# Electroresistance of a BaTiO₃/MgO tunnel junction

## Problem

A tunnel junction consists of the stack metal 1 | BaTiO₃ | MgO | metal 2. Reversing the polarisation of the ferroelectric BaTiO₃ switches the junction between a low resistance $R_\mathrm{on}$ and a high resistance $R_\mathrm{off}$.

| Quantity | Value | Status |
|---|---|---|
| BaTiO₃ thickness $t_F$ | 5 unit cells along $c$ | given |
| BaTiO₃ lattice constant $c$ | 4.034 Å | compiled (Wikipedia, 300 K) |
| MgO thickness $t_D$ | 0.5 nm | given |
| Static relative permittivity of MgO, $\varepsilon_D$ | 9.8 | compiled (Hong 2013, room temperature) |
| Relative permittivity of the ferroelectric, $\varepsilon_F$ | 60 | assumed |
| Spontaneous polarisation $P$ | 0.2 C/m² | assumed |
| Barrier height $\phi$ in both layers | 1.5 eV | assumed |
| Tunnelling mass $m$ in both layers, in units of the free-electron mass | 1 | assumed |

The results belong to the model defined by these parameters and by four premises:

1. The metals are identical and ideal, so their screening charge lies in sheets at their surfaces. The read voltage tends to zero, so both metals are at the same potential.
2. The layers are uniform and laterally infinite, and the compiled bulk values apply to them. There is no free charge inside them or at their common interface. The polarisation is normal to the layers and has the same fixed magnitude $P$ in both states.
3. The barrier is the edge of a parabolic conduction band. Without a field it lies $\phi$ above the Fermi level, and it shifts with the electrostatic potential of the polarised stack.
4. The resistance is $R=R_0\exp S$, where $\exp(-S)$ is the WKB transmission of an electron at the Fermi level at normal incidence. The prefactor $R_0$ is taken to be the same in all cases.

**(a)** Find the fields in the layers and the potential at the buried interface.

**(b)** Identify the low-resistance state and calculate $R_\mathrm{off}/R_\mathrm{on}$.

**(c)** Derive the limiting formula for a small interface potential and compare it with (b).

**(d)** Repeat (b) with the MgO thickness doubled. Then return to the original thickness and raise the MgO barrier to an assumed $\phi_D$ = 3 eV.

## Solution

We use SI units, and $e>0$ is the elementary charge. The ferroelectric occupies $0<x<t_F$ and the MgO occupies $t_F<x<d$, where $d=t_F+t_D$. The data give $t_F$ = 2.017 nm and $d$ = 2.517 nm. The $x$ component of the polarisation is $\sigma P$, with $\sigma=+1$ when it points toward the MgO and $\sigma=-1$ when it points away.

### Step 1. The fields

> **Predict.** The electrodes are at the same potential. Must the field between them vanish?

It need not, because the polarisation leaves a bound charge $\sigma P$ per unit area at the buried interface. With no free charge there, Gauss's law makes the displacement continuous:

$$\varepsilon_0\varepsilon_F E_F+\sigma P=\varepsilon_0\varepsilon_D E_D .$$

Equal electrode potentials require the two voltage drops to cancel:

$$E_Ft_F+E_Dt_D=0 .$$

Substitute $E_F=-E_Dt_D/t_F$ into the first equation and define $\Lambda=\varepsilon_Dt_F+\varepsilon_Ft_D$. Then

$$E_D=\frac{\sigma Pt_F}{\varepsilon_0\Lambda},\qquad E_F=-\frac{\sigma Pt_D}{\varepsilon_0\Lambda}.$$

The field in the ferroelectric opposes the polarisation. Here $P/\varepsilon_0$ = 22.59 V/nm and $\Lambda$ = 49.77 nm. For $\sigma=+1$ the fields are $E_F$ = −0.227 V/nm and $E_D$ = 0.915 V/nm. Both change sign on switching.

### Step 2. The interface potential

> **Predict.** Where is the potential farthest from that of the electrodes, and what happens to it as the MgO thickness goes to zero?

Set the potential $\psi$ to zero in the metals. It is linear in each layer, so its extreme value lies at the buried interface. There $\psi(t_F)=-E_Ft_F=\sigma V_i$, with

$$\boxed{V_i=\frac{P\,t_Ft_D}{\varepsilon_0(\varepsilon_Dt_F+\varepsilon_Ft_D)}}$$

As $t_D\to0$, $V_i$ vanishes and the two states have the same barrier. For our stack, the answer to (a) is completed by

$$V_i=22.59\ \mathrm{V/nm}\times\frac{ 2.017\ \mathrm{nm}\times 0.5\ \mathrm{nm} }{ 49.77\ \mathrm{nm} }=0.458\ \mathrm{V}.$$

### Step 3. The barrier

> **Predict.** Which direction of the polarisation lowers the barrier for electrons? By how much does the mean height change?

An electron has potential energy $-e\psi$, so the barrier above the Fermi level is

$$U(x)=\phi-\sigma eV_i\,s(x).$$

The function $s$ rises linearly from 0 to 1 across the ferroelectric and falls linearly back to 0 across the MgO. Its mean is $1/2$ in each layer, so

$$\bar U=\phi-\sigma\,\frac{eV_i}{2}.$$

Polarisation toward the MgO lowers the barrier at every interior point and therefore gives the **on** state. The mean heights are 1.27 eV (on) and 1.73 eV (off).

### Step 4. The tunnelling exponents

> **Predict.** The barrier profile is lopsided because the layers differ in thickness. At fixed $V_i$ and $d$, does the position of its corner affect $S$?

The WKB exponent is

$$S=\frac{2}{\hbar}\int_0^d\sqrt{2mU(x)}\,dx .$$

Define

$$u=\frac{eV_i}{\phi},\qquad \kappa_0=\frac{\sqrt{2m\phi}}{\hbar},\qquad S_0=2\kappa_0d .$$

We require $u<1$, so that the barrier stays above the Fermi level throughout. Change the variable to $s$, using $dx=t_F\,|ds|$ in one layer and $dx=t_D\,|ds|$ in the other. Both layers give the same integral:

$$S=2\kappa_0(t_F+t_D)\int_0^1\sqrt{1-\sigma us}\;ds .$$

The thicknesses enter through their sum, so the position of the corner drops out. Integration gives

$$S_\mathrm{on}=\frac{2S_0}{3u}\left[1-(1-u)^{3/2}\right],\qquad S_\mathrm{off}=\frac{2S_0}{3u}\left[(1+u)^{3/2}-1\right].$$

By premise 4, the logarithm of the resistance ratio is their difference:

$$\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}=\frac{2S_0}{3u}\left[(1+u)^{3/2}+(1-u)^{3/2}-2\right].$$

With $\hbar^2/2m$ = 0.0381 eV nm²,

$$\kappa_0=\sqrt{\frac{ 1.5\ \mathrm{eV} }{ 0.0381\ \mathrm{eV\,nm^2} } }=6.27\ \mathrm{nm^{-1}}.$$

Hence $S_0$ = 31.59, and $u$ = 0.305 satisfies $u<1$. The exponents are $S_\mathrm{on}$ = 29.04 and $S_\mathrm{off}$ = 33.89. The answer to (b) is

$$\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}=4.85,\qquad \frac{R_\mathrm{off}}{R_\mathrm{on}}=128.$$

### Step 5. The limit of small interface potential

> **Predict.** Reversing $P$ exchanges the two states. Can $S_\mathrm{off}-S_\mathrm{on}$ contain a term in $u^2$?

It cannot, because the difference changes sign under $u\to-u$. The binomial series gives

$$(1+u)^{3/2}+(1-u)^{3/2}-2=\tfrac34u^2+\tfrac{3}{64}u^4+O(u^6),$$

and therefore

$$\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}=\frac{S_0u}{2}\left[1+\frac{u^2}{16}+O(u^4)\right].$$

For $eV_i\ll\phi$, keep the first term and restore the original variables:

$$\boxed{\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}\simeq(t_F+t_D)\sqrt{\frac{2m}{\phi}}\;\frac{eV_i}{\hbar}}$$

The right-hand side equals $\kappa_0du$, so

$$\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}\simeq 6.27\ \mathrm{nm^{-1}}\times 2.517\ \mathrm{nm}\times 0.305=4.82.$$

This gives a ratio of 124 and answers (c). The logarithm found in (b) is larger by 0.60 %, of which the term $u^2/16$ supplies 0.58 percentage points.

### Step 6. Changing the MgO layer

> **Predict.** Compare a thicker MgO layer with a higher MgO barrier. Do both changes increase the resistance ratio?

For the thickness, rewrite the interface potential as

$$V_i=\frac{P}{\varepsilon_0\varepsilon_F/t_F+\varepsilon_0\varepsilon_D/t_D}.$$

The denominator is the sum of the two layer capacitances per unit area. Doubling $t_D$ halves the second term, so $V_i$ rises, by less than a factor of two. Since $d$ rises too, the ratio increases. Now $u$ = 0.381, and the formulas of Step 4 still apply.

The barrier height does not enter the electrostatics, so raising it leaves $V_i$ unchanged. Apply Step 4 to each layer separately, with its own thickness in place of $d$ and its own height in $u$ and $\kappa_0$, and add the exponents. To first order in $V_i$,

$$\ln\frac{R_\mathrm{off}}{R_\mathrm{on}}\simeq\frac{\sqrt{2m}\;eV_i}{\hbar}\left(\frac{t_F}{\sqrt{\phi}}+\frac{t_D}{\sqrt{\phi_D}}\right)=4.54.$$

Raising $\phi_D$ reduces the MgO term, so the ratio decreases. The unexpanded exponents give the answer to (d):

| Junction | $V_i$ (V) | $S_\mathrm{on}$ | $S_\mathrm{off}$ | $R_\mathrm{off}/R_\mathrm{on}$ |
|---|---|---|---|---|
| Original | 0.458 | 29.04 | 33.89 | 128 |
| MgO thickness doubled | 0.571 | 33.99 | 41.26 | 1450 |
| MgO barrier raised | 0.458 | 31.80 | 36.36 | 95.9 |

In this model, doubling the MgO thickness multiplies the resistance ratio by 11 and $R_\mathrm{on}$ by 140. Raising the MgO barrier multiplies the ratio by 0.75 and $R_\mathrm{on}$ by 16.

The plot below shows $R_\mathrm{off}/R_\mathrm{on}$ on a logarithmic axis against the MgO thickness, with $t_F$ = 2.017 nm, $P$ = 0.2 C/m² and $\phi$ = 1.5 eV held fixed. For equal barriers the ratio tends to 1 as $t_D\to0$ and rises steeply with $t_D$, and the limiting formula of Step 5 stays just below the full result. With the MgO barrier raised to $\phi_D$ = 3 eV the ratio is smaller at every thickness, and the gap widens as the MgO takes up more of the stack.

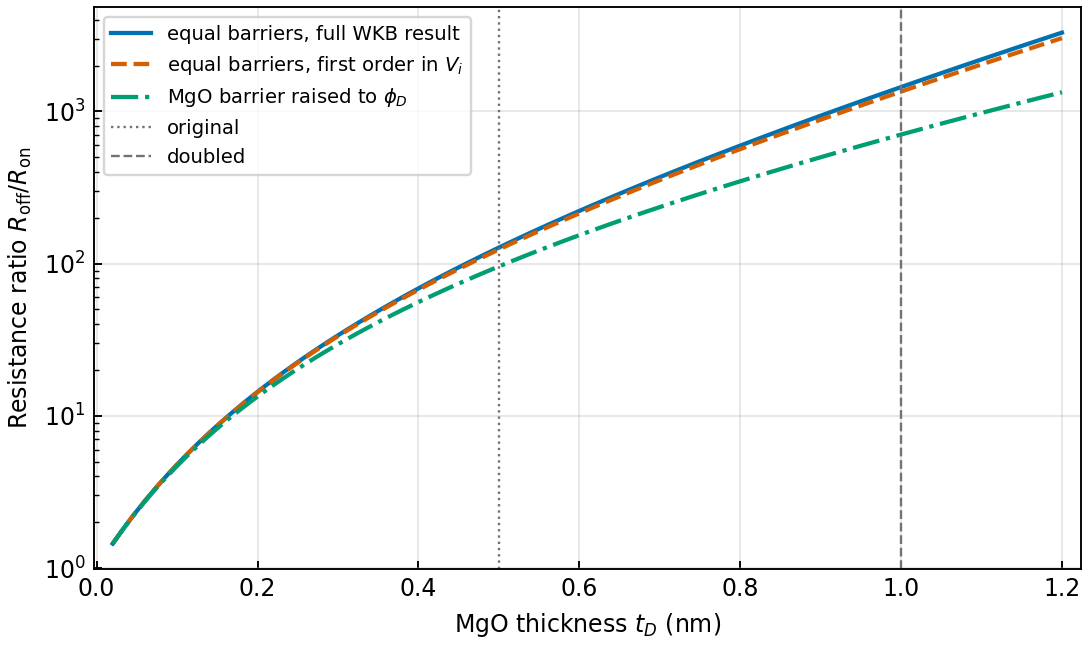

